\paragraph{Conventions and premises.}
Atomic units are used, $\hbar=m_e=e=1$. A system of $N$ electrons has the Hamiltonian
\begin{equation}\label{ham}
H=\sum_m\Big[\tfrac12\big(\vec p_m+\vec A(\vec r_m,t)\big)^2+v(\vec r_m,t)\Big]+\sum_{m<l}W(|\vec r_m-\vec r_l|),
\end{equation}
with no magnetic coupling to spin. Here $v$ is the potential energy of one electron and $\vec B=\nabla\times\vec A$. The kinetic momentum $\vec D=-i\nabla+\vec A$ acts on the first electron, whose position is $\vec r$. Angle brackets stand for $N$ times the sum over all spins and the integral over the other $N-1$ positions. The particle density and the physical current density are
\begin{equation}\label{nj}
n=\langle|\Psi|^2\rangle,\qquad \vec j=\mathrm{Re}\langle\Psi^*\vec D\Psi\rangle=\vec j^{\,p}+n\vec A,
\end{equation}
which also defines the paramagnetic current $\vec j^{\,p}$. Subscripts on positions and momenta label electrons. Elsewhere a numerical subscript, or $k$ or $l$, marks a Taylor coefficient at the initial time, $Y_k=\partial_t^kY|_{t=0}/k!$. A prime marks a second system, with interaction $W'$. The premises are these.

(P1) Potentials, interactions and wave functions are smooth in positions and time. The wave functions and their derivatives decay fast enough for surface terms to vanish and for derivatives to pass under integrals.

(P2) The potentials and their spatial derivatives are real-analytic in $t$ on $0\le t<T$.

(P3) The initial density $n_0$ is positive everywhere.

\paragraph{Problem 1, at ``set the scalar potential to zero''.}
Show that $v$ can be removed without changing $n$, $\vec j$ or the initial state.

\emph{Solution.} For a real function $\Lambda(\vec r,t)$ put
\begin{equation}\label{gauge}
\tilde\Psi=e^{-i\sum_m\Lambda(\vec r_m,t)}\Psi,\qquad \tilde{\vec A}=\vec A+\nabla\Lambda,\qquad \tilde v=v+\partial_t\Lambda .
\end{equation}
The gradient of the phase cancels $\nabla\Lambda$ in the kinetic momentum, and its time derivative supplies $\partial_t\Lambda$. Hence $\tilde\Psi$ solves the Schr\"odinger equation with the new potentials, and the phase drops out of \eqref{nj}. The choice $\Lambda=-\int_0^tv\,d\tau$ gives $\tilde v=0$ and vanishes at $t=0$. This is the temporal gauge, used from here on unless stated otherwise. A static binding potential reappears in it as the term $-t\nabla v$ of the vector potential, so it belongs to $\vec A_1$.

\paragraph{Problem 2, at ``the equation of motion of the current is''.}
Derive the local balances of particle number and momentum. Repeated Cartesian indices are summed in this problem.

\emph{Solution.} For any two functions, $(D_b\chi)^*\eta-\chi^*D_b\eta=i\partial_b(\chi^*\eta)$. Applying this twice gives
\begin{equation}
(D^2\chi)^*\eta-\chi^*D^2\eta=i\partial_b\big[(D_b\chi)^*\eta+\chi^*D_b\eta\big].
\end{equation}
Differentiate $\Psi^*O\Psi$ for an operator $O$ with $i\partial_t\Psi=H\Psi$, and use the identity with $\chi=\Psi$, $\eta=O\Psi$. The corresponding divergences for the other electrons integrate to zero, which leaves
\begin{equation}
\partial_t\langle\Psi^*O\Psi\rangle=-\tfrac12\partial_b\langle(D_b\Psi)^*O\Psi+\Psi^*D_bO\Psi\rangle+\langle\Psi^*(i[H,O]+\partial_tO)\Psi\rangle .
\end{equation}
With $O=1$ this is the continuity equation,
\begin{equation}\label{cont}
\partial_tn=-\nabla\cdot\vec j .
\end{equation}
With $O=D_a$ take the real part. The explicit time dependence gives $n\,\partial_tA_a$. The commutator $[D_a,D_b]=-i\epsilon_{abc}B_c$ gives the Lorentz term $-(\vec j\times\vec B)_a$, and the commutator with $W$ gives a force density $f_a$. In the divergence, the first identity turns $\mathrm{Re}\langle\Psi^*D_bD_a\Psi\rangle$ into $\mathrm{Re}\langle(D_b\Psi)^*D_a\Psi\rangle-\frac12\partial_a\partial_bn$. Therefore
\begin{equation}\label{bal}
\partial_t\vec j=n\,\partial_t\vec A-\vec j\times\vec B-\nabla\cdot\Pi+\vec f,
\end{equation}
with $(\nabla\cdot\Pi)_a=\partial_b\Pi_{ab}$ and
\begin{equation}\label{stress}
\Pi_{ab}=\mathrm{Re}\langle(D_a\Psi)^*D_b\Psi\rangle-\tfrac14\partial_a\partial_bn,\qquad
\vec f=-\Big\langle|\Psi|^2\sum_{m>1}\nabla W(|\vec r-\vec r_m|)\Big\rangle .
\end{equation}
The time derivative of $\vec A$ occurs once on the right of \eqref{bal}, multiplied by $n$.

\paragraph{Problem 3, at ``an initial state with the same density and current''.}
Find what this condition demands of $\Psi'_0$ and of $\vec A'_0$.

\emph{Solution.} The density contains no potential, so $\Psi'_0$ must itself have the density $n_0$. The current does contain one. By \eqref{nj} and (P3), the initial currents agree if and only if
\begin{equation}\label{start}
\vec A'_0=\frac{\vec j_0-\vec j^{\,p}[\Psi'_0]}{n_0}.
\end{equation}
Any state with the right density is thus admissible, and the condition on the current fixes the zeroth coefficient of the vector potential. A change of phase of $\Psi'_0$ as in \eqref{gauge} adds $-n_0\nabla\Lambda$ to its paramagnetic current and therefore $\nabla\Lambda$ to $\vec A'_0$, which is a change of gauge.

\paragraph{Problem 4, at ``the right-hand side contains lower orders''.}
Suppose that the primed system starts from $\Psi'_0$ and has the same $n$ and $\vec j$ as the unprimed one. Find all $\vec A'_k$ and prove uniqueness.

\emph{Solution.} Write \eqref{bal} for the primed system and insert the common $n$ and $\vec j$:
\begin{equation}\label{Q}
n\,\partial_t\vec A'=\vec Q',\qquad \vec Q'=\partial_t\vec j+\vec j\times\vec B'+\nabla\cdot\Pi'-\vec f'.
\end{equation}
The unknown potential is hidden in $\Pi'$ and $\vec f'$ through the state, so the orders have to be counted. The Schr\"odinger equation gives
\begin{equation}\label{psi}
(k+1)\Psi'_{k+1}=-i\sum_{l=0}^kH'_l\Psi'_{k-l}.
\end{equation}
The coefficient $H'_l$ contains $\vec A'_0,\dots,\vec A'_l$. By induction, $\Psi'_k$ contains no coefficient beyond $\vec A'_{k-1}$. The quantities $\vec B'$, $\Pi'$ and $\vec f'$ are formed from $\vec A'$, $\Psi'$ and their spatial derivatives, with no time derivative. Thus $\vec Q'_k$ is determined by $\Psi'_0$, the prescribed current and $\vec A'_0,\dots,\vec A'_k$. The coefficient of $t^k$ in \eqref{Q} reads $\sum_{l=0}^k(l+1)n_{k-l}\vec A'_{l+1}=\vec Q'_k$. Isolating the term $l=k$ gives
\begin{equation}\label{rec}
\vec A'_{k+1}=\frac{1}{(k+1)\,n_0}\Big[\vec Q'_k-\sum_{l=0}^{k-1}(l+1)\,n_{k-l}\,\vec A'_{l+1}\Big],
\end{equation}
where the sum is empty for $k=0$. Every spatial derivative acts on a function already known. Each step is therefore algebraic in the new coefficient and needs no boundary condition for it, and (P3) permits the division.

Now take two pairs $(v',\vec A')$ that produce the same $n$ and $\vec j$ from $\Psi'_0$, and bring both to the temporal gauge. They share $\vec A'_0$ by \eqref{start} and all further coefficients by \eqref{rec}, so by (P2) they coincide. The original pairs differ by a transformation \eqref{gauge} with $\Lambda(\vec r,0)=0$.

\paragraph{Problem 5, at ``this completes the construction''.}
Problem 4 assumed that the densities and currents agree. Prove the converse: the coefficients \eqref{start} and \eqref{rec} make them agree. Take the resulting $\Psi'_k$ to decay as in (P1).

\emph{Solution.} Let $n'$ and $\vec j'$ be the series computed from $\vec A'$ and \eqref{psi}. They obey the primed forms of \eqref{cont} and \eqref{bal} order by order. By construction \eqref{Q} holds as well, with the same $\Pi'$ and $\vec f'$ but with the prescribed $n$ and $\vec j$. Subtraction removes the stress and the interaction force. The differences $\delta n=n'-n$ and $\delta\vec j=\vec j'-\vec j$ satisfy
\begin{equation}
\partial_t\delta n=-\nabla\cdot\delta\vec j,\qquad \partial_t\delta\vec j=\delta n\,\partial_t\vec A'-\delta\vec j\times\vec B'.
\end{equation}
Both differences vanish at order zero by Problem 3. If they vanish through order $k$, so do the right-hand sides, and hence they vanish at order $k+1$. All their Taylor coefficients are zero. To pass from coefficients to functions, one more premise is adopted.

(P4) The series for $\vec A'$ defines a potential that obeys (P1) and (P2), and the densities and currents of both systems are analytic in $t$ on $0\le t<T$.

The result is Vignale's mapping theorem. \emph{Under (P1) to (P4), the density and current of a system with interaction $W$ are reproduced on $0\le t<T$ in a system with interaction $W'$, started from any state of density $n_0$, by the vector potential \eqref{start}, \eqref{rec}. This potential is unique up to gauge.} The proof of uniqueness did not use (P4).

\paragraph{Problem 6, at ``now put $W'=0$''.}
The current Kohn--Sham system needs a Slater determinant of density $n_0$. Construct one, and define the potential that replaces the interaction.

\emph{Solution.} For $m=1,\dots,N$ take the orbitals
\begin{equation}
\varphi^{(m)}=\sqrt{\frac{n_0}{N}}\,e^{2\pi imq(x)},\qquad q(x)=\frac1N\int_{-\infty}^xd\xi\iint dy\,dz\;n_0(\xi,y,z).
\end{equation}
Since $q$ rises from 0 to 1, the overlap of orbitals $m$ and $l$ is $\int_0^1e^{2\pi i(l-m)q}\,dq$, which is one for $l=m$ and zero otherwise. Their densities add up to $n_0$, and \eqref{start} corrects whatever current they carry. With $W'=0$ the theorem supplies, under its premises, a potential $\vec A_s$ for which the orbital equations
\begin{equation}\label{ks}
i\partial_t\varphi=\tfrac12(-i\nabla+\vec A_s)^2\varphi
\end{equation}
reproduce $n$ and $\vec j$. The current fixes $n$ through \eqref{cont}. By Problem 4 with $W'=W$, the current and $\Psi_0$ also fix $\vec A$. The Hartree-exchange-correlation potential $\vec A_{\rm Hxc}=\vec A_s-\vec A$ is therefore a functional of $\vec j$ and the two initial states.

\paragraph{Problem 7, at ``assume that the series converges''.}
For two electrons in a singlet with $n>0$ at all times considered, find $\vec A_s$ without (P4). Start from the doubly occupied orbital $\sqrt{n_0/2}$.

\emph{Solution.} The orbital stays doubly occupied under \eqref{ks}, so it must have the form $\varphi=\sqrt{n/2}\,e^{iS}$, with $S=0$ initially. Its current is $n(\nabla S+\vec A_s)$, so the velocity field $\vec u=\vec j/n$ must equal $\nabla S+\vec A_s$. Dividing \eqref{ks} by $\varphi$ gives
\begin{equation}
-\partial_tS+\frac{i\,\partial_tn}{2n}=\frac{u^2}{2}+U-\frac{i\,\nabla\cdot(n\vec u)}{2n},\qquad U=-\frac{\nabla^2\sqrt n}{2\sqrt n}.
\end{equation}
The imaginary part is \eqref{cont}, which the prescribed pair satisfies. The real part determines $S$ by a time integration. Then $\vec A_s=\vec u-\nabla S$ becomes
\begin{equation}\label{closed}
\vec A_s=\vec u+\int_0^t\nabla\big(\tfrac12u^2+U\big)\,d\tau,\qquad \vec B_s=\nabla\times\vec u .
\end{equation}
This potential exists by construction, and by Problem 4 its Taylor coefficients are those of \eqref{rec}. Since $\vec B_s$ is gauge invariant, a velocity field with a curl cannot be reproduced from this initial state by a scalar potential alone.

\paragraph{Problem 8, at ``for example, H$_2$ in a rotating field''.}
Model the molecule with fixed nuclei and its bond along $x$. Assume a harmonic binding potential and a harmonic repulsion,
\begin{equation}
v=\tfrac12\vec r\cdot\omega^2\vec r,\qquad \omega=\mathrm{diag}(\omega_x,\omega_y,\omega_y),\qquad W=-\tfrac14\lambda|\vec r_1-\vec r_2|^2,
\end{equation}
with the assumed values $\omega_x=0.6$, $\omega_y=0.8$ and $\lambda=0.2$. All results below belong to this model. It starts in its singlet ground state. From $t=0$ a uniform rotating electric field exerts the force $\vec F(t)=F(\cos\nu t,\sin\nu t,0)$ on each electron, with $\nu=0.1$. Find $\vec A_s$ for the initial orbital of Problem 7.

\emph{Solution.} The gauge-invariant $n$ and $\vec j$ may be computed with scalar potentials. In the coordinates $\vec r_\pm=(\vec r_1\pm\vec r_2)/\sqrt2$ the Hamiltonian separates into two oscillators, with frequencies $\omega_a$ and $\mu_a=\sqrt{\omega_a^2-\lambda}$. The latter are real because $\lambda<\omega_x^2<\omega_y^2$. The position variance of one electron is the mean of the variances $1/(2\omega_a)$ and $1/(2\mu_a)$, so
\begin{equation}
n_0\propto e^{-\vec r\cdot\Omega\vec r},\qquad \Omega_a=\frac{2\omega_a\mu_a}{\omega_a+\mu_a},
\end{equation}
where $\Omega$ is diagonal, with $\Omega_x=0.480$ and $\Omega_y=\Omega_z=0.725$. This density obeys (P3). The uniform force acts on $\vec r_+$ alone and displaces its Gaussian rigidly. Hence $n=n_0(\vec r-\vec X)$ and $\vec u=\dot{\vec X}$, where $\ddot{\vec X}=\vec F-\omega^2\vec X$. The solution that starts from rest at the origin has $X_z=0$ and
\begin{equation}
X_x=F\,\frac{\cos\nu t-\cos\omega_xt}{\omega_x^2-\nu^2},\qquad X_y=F\,\frac{\sin\nu t-(\nu/\omega_y)\sin\omega_yt}{\omega_y^2-\nu^2}.
\end{equation}

The initial orbital is real and $\vec j_0=0$, so \eqref{start} gives $\vec A_{s,0}=0$. Equation \eqref{stress} gives $\Pi_{s,0}=n_0\Omega/2$, whose divergence is $-n_0\Omega^2\vec r$. With $\vec j_1=n_0\vec F(0)$, the first step of \eqref{rec} yields
\begin{equation}
\vec A_{s,1}=\vec F(0)-\Omega^2\vec r .
\end{equation}
All orders follow from \eqref{closed}, in which $\nabla U=-\Omega^2(\vec r-\vec X)$ and $\nabla u^2=0$:
\begin{equation}\label{uniform}
\partial_t\vec A_s=\vec F-\Omega^2\vec r-(\omega^2-\Omega^2)\vec X .
\end{equation}
The right-hand side is an entire function of $t$, so the series converges at all times. With unit vectors $\vec e_x$ and $\vec e_y$, its next coefficients are
\begin{equation}
\vec A_{s,2}=\tfrac12\nu F\,\vec e_y,\qquad \vec A_{s,3}=-\tfrac16(\nu^2+\omega_x^2-\Omega_x^2)F\,\vec e_x=-0.0233\,F\,\vec e_x .
\end{equation}
The interacting system has $\partial_t\vec A=\vec F-\omega^2\vec r$. Thus $\partial_t\vec A_{\rm Hxc}=(\omega^2-\Omega^2)(\vec r-\vec X)$, a force that moves with the density and has zero average over it.

The part of \eqref{uniform} that oscillates at frequency $\nu$ has the amplitude $F(\Omega_a^2-\nu^2)/(\omega_a^2-\nu^2)$ along axis $a$. This is $0.630\,F$ along the bond and $0.819\,F$ across it. The component at frequency $\nu$ of the Kohn--Sham force is thus elliptically polarized, although the applied force is circularly polarized. Because $\vec u$ is uniform, $\vec B_s=0$.

\paragraph{Problem 9, at ``a vector potential is needed''.}
For the same model and initial states, replace the uniform field by a quadrupole field rotating at angular velocity $\nu$. Its potential energy in the $xy$ plane is $\frac12\vec r\cdot G\vec r$, with
\begin{equation}
G(t)=g\begin{pmatrix}-\sin2\nu t&\cos2\nu t\\ \cos2\nu t&\sin2\nu t\end{pmatrix}.
\end{equation}
Find $\vec A_s$ and the leading term of $\vec B_s$.

\emph{Solution.} The motion along $z$ is unaffected, so all matrices below refer to the plane. Each oscillator has the stiffness $K=\kappa+G$, with $\kappa=\omega^2$ for $\vec r_+$ and $\kappa=\mu^2$ for $\vec r_-$. Let $R^{ab}$, $C^{ab}$ and $P^{ab}$ be the symmetrized expectation values of $r_ar_b$, $p_ar_b$ and $p_ap_b$, in the gauge with scalar potentials. Heisenberg's equations give
\begin{equation}\label{mom}
\dot R=C+C^T,\qquad \dot C=P-KR,\qquad \dot P=-KC^T-CK .
\end{equation}
Initially $C_0=0$, $R_0=\frac12\kappa^{-1/2}$ and $P_0=\kappa R_0$. The moments of one electron are the means over the two oscillators, marked by a bar. A quadratic Hamiltonian keeps the Wigner function Gaussian, so the mean momentum at position $\vec r$ is $\vec u=M\vec r$, with $M=\bar C\bar R^{-1}$. Equation \eqref{closed} becomes
\begin{equation}\label{quad}
\partial_t\vec A_s=\big(\dot M+M^TM-\tfrac14\bar R^{-2}\big)\vec r,\qquad B_s^z=M^{yx}-M^{xy}.
\end{equation}

Expanding \eqref{mom} for either oscillator gives $R_1=P_1=0$ and
\begin{equation}
\begin{gathered}
C_1=-G_0R_0,\qquad C_2=-\tfrac12G_1R_0,\qquad R_2=-\tfrac12(G_0R_0+R_0G_0),\\
P_2=\tfrac12(K_0R_0G_0+G_0R_0K_0),\qquad 3C_3=P_2-K_0R_2-G_2R_0 .
\end{gathered}
\end{equation}
Thus $M_1=-G_0$ and $M_2=-G_1/2$, which are symmetric and carry no curl. The next order is $M_3=(\bar C_3+G_0\bar R_2)\bar R_0^{-1}$. Inserting $K_0=\kappa+G_0$, one finds for each oscillator
\begin{equation}
3(C_3+G_0R_2)=P_0G_0+\tfrac12G_0P_0+\tfrac12\kappa G_0R_0-(G_0^2+G_2)R_0 .
\end{equation}
The difference $d=\kappa^{xx}-\kappa^{yy}=\omega_x^2-\omega_y^2$ is the same for both oscillators, and $G_0^2$ is diagonal. With $\sigma_a=\omega_a+\mu_a$, the means are $\mathrm{tr}\,\bar P_0=(\sigma_x+\sigma_y)/4$ and $\bar R_0^{-1}=2\Omega$. Therefore
\begin{equation}
\begin{aligned}
3M_3^{xy}&=\tfrac12g\big[\Omega_y(\sigma_x+\sigma_y)+d\big]-G_2^{xy},\\
3M_3^{yx}&=\tfrac12g\big[\Omega_x(\sigma_x+\sigma_y)-d\big]-G_2^{xy}.
\end{aligned}
\end{equation}
Subtract, and use $\omega_a=\frac12(\sigma_a+\lambda/\sigma_a)$ and $\Omega_a=\frac12(\sigma_a-\lambda^2/\sigma_a^3)$, both of which follow from $\omega_a^2-\mu_a^2=\lambda$. The result is
\begin{equation}
B_s^z=\tfrac13\beta g\,t^3+O(t^4),\qquad \beta=\frac{\lambda^2}{4}(\sigma_x-\sigma_y)\Big(\frac1{\sigma_x}+\frac1{\sigma_y}\Big)^3 .
\end{equation}
The coefficient is independent of $\nu$, and it vanishes without the interaction or without the anisotropy of the bond. For the assumed parameters $\beta=-0.0221$, so $\vec A_{s,3}$ is the first coefficient with a curl. The interacting molecule feels no magnetic field, and $\vec B_s$ therefore belongs entirely to $\vec A_{\rm Hxc}$. By Problem 7 no scalar potential alone reproduces its current from the doubly occupied orbital, while the vector potential \eqref{quad} reproduces both its density and its current.

The leading term of $B_s^z$ is set by the coefficient $\beta$, which the figure shows against the repulsion $\lambda$ for several $\omega_y$ at fixed $\omega_x=0.6$. It is zero at every $\lambda$ for isotropic binding, while for $\omega_y>\omega_x$ it is negative, starts as $\lambda^2$ and grows in magnitude with both the repulsion and the anisotropy. The vertical line marks the assumed $\lambda=0.2$, where the curve for $\omega_y=0.8$ passes through $\beta=-0.0221$.

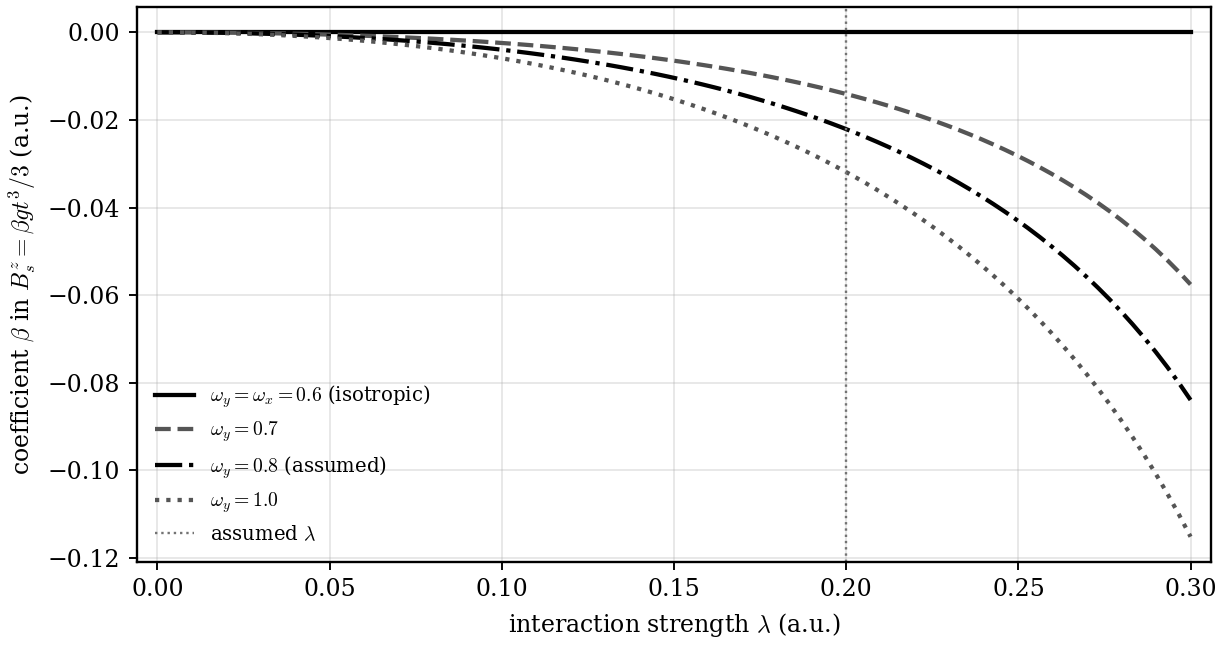

